# Choosing a gap that stays wide enough

A hidden space between two plates can be coated with alumina by letting in a reactive gas, one pulse per cycle. Here the gas enters through a round hole of 10 µm radius and must coat both plates out to 100 µm from the centre. Each cycle thickens the coating and narrows the path for the next. How wide must the gap be at the start if 1000 cycles are planned and every pulse supplies an exposure (pressure times time) of 0.15 Torr s?

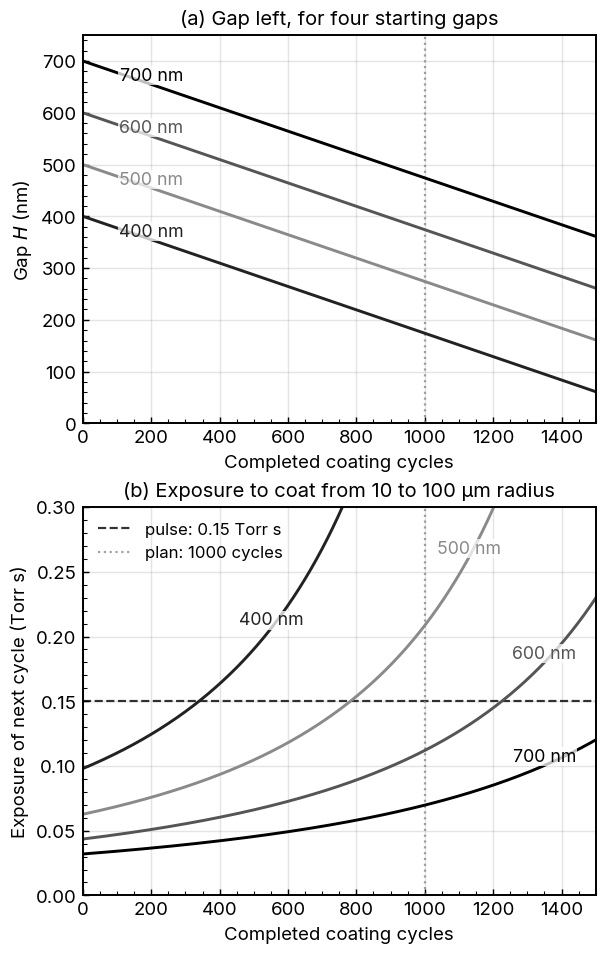

In panel (b), find where the 500 nm curve meets the dashed line. Then go up to panel (a) and read the 500 nm line at the same number of cycles. That height is the narrowest gap the pulse can still serve. The 400 nm and 600 nm curves reach the dashed line at very different times, yet lead to the same height.

Now add what the coating will use up. In panel (a), the 700 nm line falls to about 475 nm by the dotted line, a loss of 225 nm. The narrowest usable gap plus this loss gives a starting gap of about 550 nm.

Of the four gaps drawn, 600 nm is therefore the smallest that works. At 1000 cycles it needs about 0.11 Torr s, so the pulse holds roughly a third more than required. That reserve is worth keeping: these curves come from a simple diffusion model with rough material values and a sharp coating edge. A blurred edge calls for more gas, while long flights between the plates can reduce the need.

If short pulses matter more than a narrow gap, choose 700 nm: at the dotted line, less than half the planned exposure would do. The gain is large because width helps twice. A gap twice as wide offers gas twice the cross-section and, in this model, lets it spread twice as readily, so the required exposure drops to a quarter.